# Saturation voltage of a long-channel MOSFET with full depletion charge

An n-channel MOSFET in strong inversion, with a depletion charge that grows from source to drain, has the saturation voltage

$$V_{DSsat}=V_{GS}-V_{FB}-2\phi_F+\frac{\gamma^2}{2}-\gamma\sqrt{V_{GS}+V_{SB}-V_{FB}+\frac{\gamma^2}{4}} .$$

For $\gamma>0$ and $V_{GS}>V_T$ it lies below $V_{GS}-V_T$, where $V_T$ is the threshold voltage at the actual source-to-body voltage $V_{SB}$.

## Conventions

- The depth $x$ is zero at the silicon surface and increases into the body. The position $y$ runs from the source, $y=0$, to the drain, $y=L$.
- The electrostatic potential $\psi$ is zero in the neutral body. Its surface value is $\psi_s(y)$.
- $V_{GS}$ and $V_{DS}$ are gate and drain voltages relative to the source. The gate-to-body voltage is $V_{GB}=V_{GS}+V_{SB}$.
- $V(y)$ is the channel voltage relative to the source, with $V(0)=0$ and $V(L)=V_{DS}$.
- Charges $Q$ are per unit gate area and carry their sign. Electrons and ionised acceptors give negative charges.
- $I_D$ is positive when current enters the drain terminal.

## Premises

1. The p-type body has a uniform acceptor density $N_A$, fully ionised, and obeys nondegenerate statistics. Its Fermi potential is $\phi_F=(k_BT/q)\ln(N_A/n_i)$, with $N_A>n_i$.
2. The potential varies much more steeply with $x$ than with $y$, so Poisson's equation is solved in $x$ at each $y$. This is the gradual-channel approximation.
3. The electrons form a sheet of zero thickness at the surface. Below it lies a fully depleted layer, and below that the neutral body.
4. In strong inversion the surface potential is pinned at its onset value, derived in step 2.
5. The channel current is electron drift with constant mobility $\mu$. No current flows through the gate or the body, and the state is steady.
6. Oxide and interface charges do not change with bias. Their effect is contained in the flat-band voltage $V_{FB}$.
7. The source end is in strong inversion, $V_{GS}>V_T$, and $V_{SB}\ge 0$, $V_{DS}\ge 0$.

## Step 1: depletion charge

In the depleted layer, $0<x<w$, the charge density is $-qN_A$. Poisson's equation with silicon permittivity $\varepsilon_s$ reads

$$\frac{d^2\psi}{dx^2}=\frac{qN_A}{\varepsilon_s}.$$

The neutral body requires $\psi(w)=0$ and $\psi'(w)=0$. Two integrations from $w$ towards the surface give

$$\psi(x)=\frac{qN_A}{2\varepsilon_s}(w-x)^2,\qquad \psi_s=\frac{qN_Aw^2}{2\varepsilon_s}.$$

Solving for the width gives $w=\sqrt{2\varepsilon_s\psi_s/(qN_A)}$. The depletion charge is therefore

$$Q_b=-qN_Aw=-\sqrt{2q\varepsilon_sN_A\psi_s}.$$

With the oxide capacitance per area $C_{ox}$, define the body-effect coefficient

$$\gamma=\frac{\sqrt{2q\varepsilon_sN_A}}{C_{ox}},\qquad\text{so that}\qquad Q_b=-\gamma C_{ox}\sqrt{\psi_s}.$$

Since $\gamma\sqrt{\psi_s}$ is a voltage, $\gamma$ has the unit V$^{1/2}$.

## Step 2: surface potential along the channel

At position $y$ the channel is at the voltage $V_{SB}+V(y)$ relative to the body. This voltage separates the electron quasi-Fermi level from the Fermi level of the body. The electron density at the surface is then

$$n_s=n_i\exp\!\left[\frac{q(\psi_s-\phi_F-V_{SB}-V)}{k_BT}\right].$$

Strong inversion begins, by definition, when $n_s=N_A=n_i\exp(q\phi_F/k_BT)$. Equating the exponents and applying premise 4 gives

$$\psi_s(y)=2\phi_F+V_{SB}+V(y).$$

The surface potential at the source is $\psi_0=2\phi_F+V_{SB}$. Towards the drain $\psi_s$ rises with $V$, and the magnitude of the depletion charge rises with it.

## Step 3: inversion charge and threshold

The gate-to-body voltage is the sum of the flat-band voltage, the surface potential and the oxide voltage produced by the silicon charge:

$$V_{GB}=V_{FB}+\psi_s-\frac{Q_i+Q_b}{C_{ox}}.$$

Insert $Q_b$ and solve for the inversion charge $Q_i$:

$$-\frac{Q_i}{C_{ox}}=V_{GB}-V_{FB}-\psi_s-\gamma\sqrt{\psi_s}.$$

Call this voltage $f$. With $\psi_s$ from step 2, $V_{SB}$ cancels outside the root:

$$f(V)=V_{GS}-V_{FB}-2\phi_F-V-\gamma\sqrt{2\phi_F+V_{SB}+V}.$$

The threshold voltage is the $V_{GS}$ at which $f(0)=0$:

$$V_T=V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F+V_{SB}}.$$

Write $V_{OV}=V_{GS}-V_T$ for the overdrive. Subtracting the threshold condition from $f(V)$ gives

$$f(V)=V_{OV}-V-\gamma\left(\sqrt{\psi_0+V}-\sqrt{\psi_0}\right).$$

The last term is the growth of the depletion charge from the source to the point considered, divided by $C_{ox}$. If this growth is dropped, the charge vanishes at $V=V_{OV}$. That is the origin of the simpler estimate $V_{GS}-V_T$.

## Step 4: why zero charge at the drain marks saturation

For a channel of width $W$, drift gives

$$I_D=\mu WC_{ox}f(V)\frac{dV}{dy}.$$

By premise 5, $I_D$ does not depend on $y$. Integrate from source to drain and set $\beta=\mu C_{ox}W/L$:

$$I_D=\beta\int_0^{V_{DS}}f(V)\,dV .$$

The integral is elementary:

$$\frac{I_D}{\beta}=(V_{GS}-V_{FB}-2\phi_F)V_{DS}-\frac{V_{DS}^2}{2}-\frac{2\gamma}{3}\left[(\psi_0+V_{DS})^{3/2}-\psi_0^{3/2}\right].$$

Differentiation with respect to the upper limit returns the charge at the drain:

$$\frac{dI_D}{dV_{DS}}=\beta f(V_{DS}),\qquad \frac{d^2I_D}{dV_{DS}^2}=-\beta\left(1+\frac{\gamma}{2\sqrt{\psi_0+V_{DS}}}\right)<0 .$$

The function $f$ starts at $f(0)=V_{OV}>0$, decreases strictly and tends to minus infinity. It thus has one zero at positive $V$. At this zero the current has its maximum, and this $V_{DS}$ is defined as $V_{DSsat}$.

For larger $V_{DS}$ the formula would need $f<0$ near the drain, which means a positive electron charge. The current expression therefore stops at $V_{DSsat}$, and the compact model holds $I_D$ at its maximum from there on.

The drift equation also gives $dV/dy=I_D/(\mu WC_{ox}f)$. At a fixed positive current this field diverges as $f\to0$, which contradicts premise 2 at the drain end. Within the model, $V_{DSsat}$ is thus the limit approached from smaller $V_{DS}$.

## Step 5: solving for the saturation voltage

Let $\psi_p$ be the surface potential at which the inversion charge vanishes. Step 3 gives

$$\psi_p+\gamma\sqrt{\psi_p}=V_{GB}-V_{FB}.$$

Set $s=\sqrt{\psi_p}$, which is non-negative by definition:

$$s^2+\gamma s-(V_{GB}-V_{FB})=0.$$

The definition of threshold gives $V_{GB}-V_{FB}=V_{OV}+\psi_0+\gamma\sqrt{\psi_0}>0$. The product of the two roots is the negative of this quantity, so one root is positive and the other negative. The positive one is

$$s=-\frac{\gamma}{2}+\sqrt{V_{GB}-V_{FB}+\frac{\gamma^2}{4}} .$$

Squaring it gives

$$\psi_p=\frac{\gamma^2}{4}+\left(V_{GB}-V_{FB}+\frac{\gamma^2}{4}\right)-\gamma\sqrt{V_{GB}-V_{FB}+\frac{\gamma^2}{4}} .$$

At the drain, step 2 reads $\psi_p=2\phi_F+V_{SB}+V_{DSsat}$. Subtract $2\phi_F+V_{SB}$ and use $V_{GB}=V_{GS}+V_{SB}$. The source-to-body voltage cancels outside the root and remains inside it:

$$\boxed{V_{DSsat}=V_{GS}-V_{FB}-2\phi_F+\frac{\gamma^2}{2}-\gamma\sqrt{V_{GS}+V_{SB}-V_{FB}+\frac{\gamma^2}{4}}}$$

A plus sign before the last root would belong to the negative $s$. It would solve $\psi_p-\gamma\sqrt{\psi_p}=V_{GB}-V_{FB}$, in which the depletion charge has the wrong sign.

## Step 6: comparison with the overdrive

The condition $f(V_{DSsat})=0$, in the overdrive form of step 3, gives directly

$$V_{OV}-V_{DSsat}=\gamma\left(\sqrt{\psi_0+V_{DSsat}}-\sqrt{\psi_0}\right).$$

Step 4 showed that $V_{DSsat}>0$ when $V_{OV}>0$. The right side is then positive for every $\gamma>0$, which proves $V_{DSsat}<V_{GS}-V_T$. At $V_{OV}=0$ both voltages are zero, so the strict inequality needs the condition $V_{GS}>V_T$.

The size of the difference follows from the closed form. Define $a=\sqrt{\psi_0}+\gamma/2$. The radicand becomes

$$V_{GB}-V_{FB}+\frac{\gamma^2}{4}=V_{OV}+\psi_0+\gamma\sqrt{\psi_0}+\frac{\gamma^2}{4}=V_{OV}+a^2 .$$

The terms before the root are $V_{GS}-V_{FB}-2\phi_F+\gamma^2/2=V_{OV}+\gamma a$. Hence

$$V_{DSsat}=V_{OV}-\gamma\left(\sqrt{a^2+V_{OV}}-a\right).$$

Multiply and divide the bracket by $\sqrt{a^2+V_{OV}}+a$:

$$V_{DSsat}=V_{OV}\left[1-\frac{\gamma}{a+\sqrt{a^2+V_{OV}}}\right].$$

The denominator exceeds $2a$ for $V_{OV}>0$. Replacing it by $2a$ makes the subtracted fraction larger and yields a lower bound. Together with the upper bound,

$$\frac{V_{OV}}{n}<V_{DSsat}<V_{OV},\qquad n=1+\frac{\gamma}{2\sqrt{\psi_0}},$$

because $1-\gamma/(2a)=2\sqrt{\psi_0}/(2\sqrt{\psi_0}+\gamma)=1/n$. As $V_{OV}\to0$ the denominator tends to $2a$, so the ratio $V_{DSsat}/V_{OV}$ tends to $1/n$. As $\gamma\to0$ at fixed $V_{OV}$ and $\psi_0$, $V_{DSsat}$ tends to $V_{OV}$.

## Consequences for a cascode transistor

Consider the upper transistor of an n-channel cascode with its body grounded and its source above ground, so that $V_{SB}>0$. Three ways of varying $V_{SB}$ give three different results.

**Fixed $V_{GS}$.** Differentiating the boxed result gives

$$\frac{\partial V_{DSsat}}{\partial V_{SB}}=-\frac{\gamma}{2\sqrt{V_{GS}+V_{SB}-V_{FB}+\gamma^2/4}}<0 .$$

A higher source potential lowers the saturation voltage because the larger depletion charge leaves less inversion charge.

**Fixed overdrive.** A higher $V_{SB}$ increases $a$ and reduces the fraction subtracted in step 6. The saturation voltage rises towards $V_{OV}$. Here $V_{GS}$ has to rise with $V_T$ to keep the overdrive constant.

**Fixed gate-to-body voltage.** The drain-to-body voltage at saturation is

$$V_{DB,sat}=V_{SB}+V_{DSsat}=\psi_p-2\phi_F .$$

Since $\psi_p$ is set by $V_{GB}$, $V_{FB}$ and $\gamma$, this voltage does not depend on $V_{SB}$ while the source end remains in strong inversion. With a grounded body and a fixed gate bias, it is the lowest drain-node voltage that keeps the cascode transistor saturated.

## Numerical illustration: silicon cascode transistor

Take a model transistor with a grounded silicon body at 300 K and $V_{SB}$ = 1 V. The doping is $N_A$ = 10¹⁷ cm$^{-3}$, the oxide thickness is $t_{ox}$ = 10 nm, and the gate-to-source voltage is $V_{GS}$ = 2 V.

The static dielectric constant of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). The assumed model parameters are an intrinsic density $n_i$ = 10¹⁰ cm$^{-3}$, a relative oxide permittivity of 3.9 and a flat-band voltage $V_{FB}$ = −0.9 V. The results below are those of this model transistor.

The oxide capacitance is $C_{ox}=\varepsilon_{ox}/t_{ox}$, where $\varepsilon_{ox}$ is the relative oxide permittivity times $\varepsilon_0$. The formulas above then give, in order:

| Quantity | Value |
|---|---|
| $C_{ox}$ | 0.00345 F/m$^2$ |
| $\gamma$ | 0.528 V$^{1/2}$ |
| $2\phi_F$ | 0.833 V |
| $\psi_0=2\phi_F+V_{SB}$ | 1.83 V |
| $V_T$ at the stated $V_{SB}$ | 0.648 V |
| $V_{OV}=V_{GS}-V_T$ | 1.35 V |
| Radicand $V_{GS}+V_{SB}-V_{FB}+\gamma^2/4$ | 3.97 V |
| $V_{DSsat}$ | 1.15 V |

The saturation voltage is 198 mV below the overdrive, a reduction of 14.6 % of $V_{OV}$. The lower bound $V_{OV}/n$ is 1.13 V, so the result lies between the two bounds of step 6.

The saturation voltage $V_{DSsat}$ is plotted against $V_{GS}$ together with its two bounds, for $V_{SB}$ = 1 V, $N_A$ = 10¹⁷ cm$^{-3}$, $t_{ox}$ = 10 nm and the other parameters of the model transistor held fixed. Close to threshold the full result follows the lower bound $V_{OV}/n$. With increasing $V_{GS}$ it rises above this bound, while its distance below the overdrive $V_{OV}$ also grows.

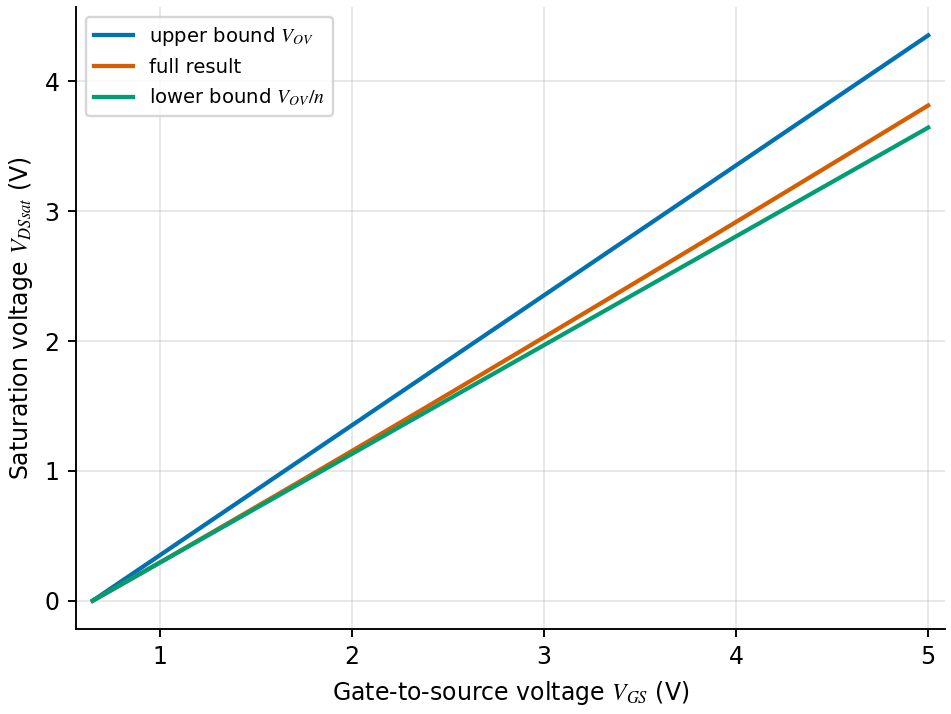

With the body grounded, the gate is at 3 V. The drain node has to stay at or above $V_{SB}+V_{DSsat}$ = 2.15 V for saturation. The estimate $V_{SB}+V_{OV}$ would demand 2.35 V. The full depletion charge therefore gives the output node of this model cascode an additional 198 mV of downward swing at the same gate bias.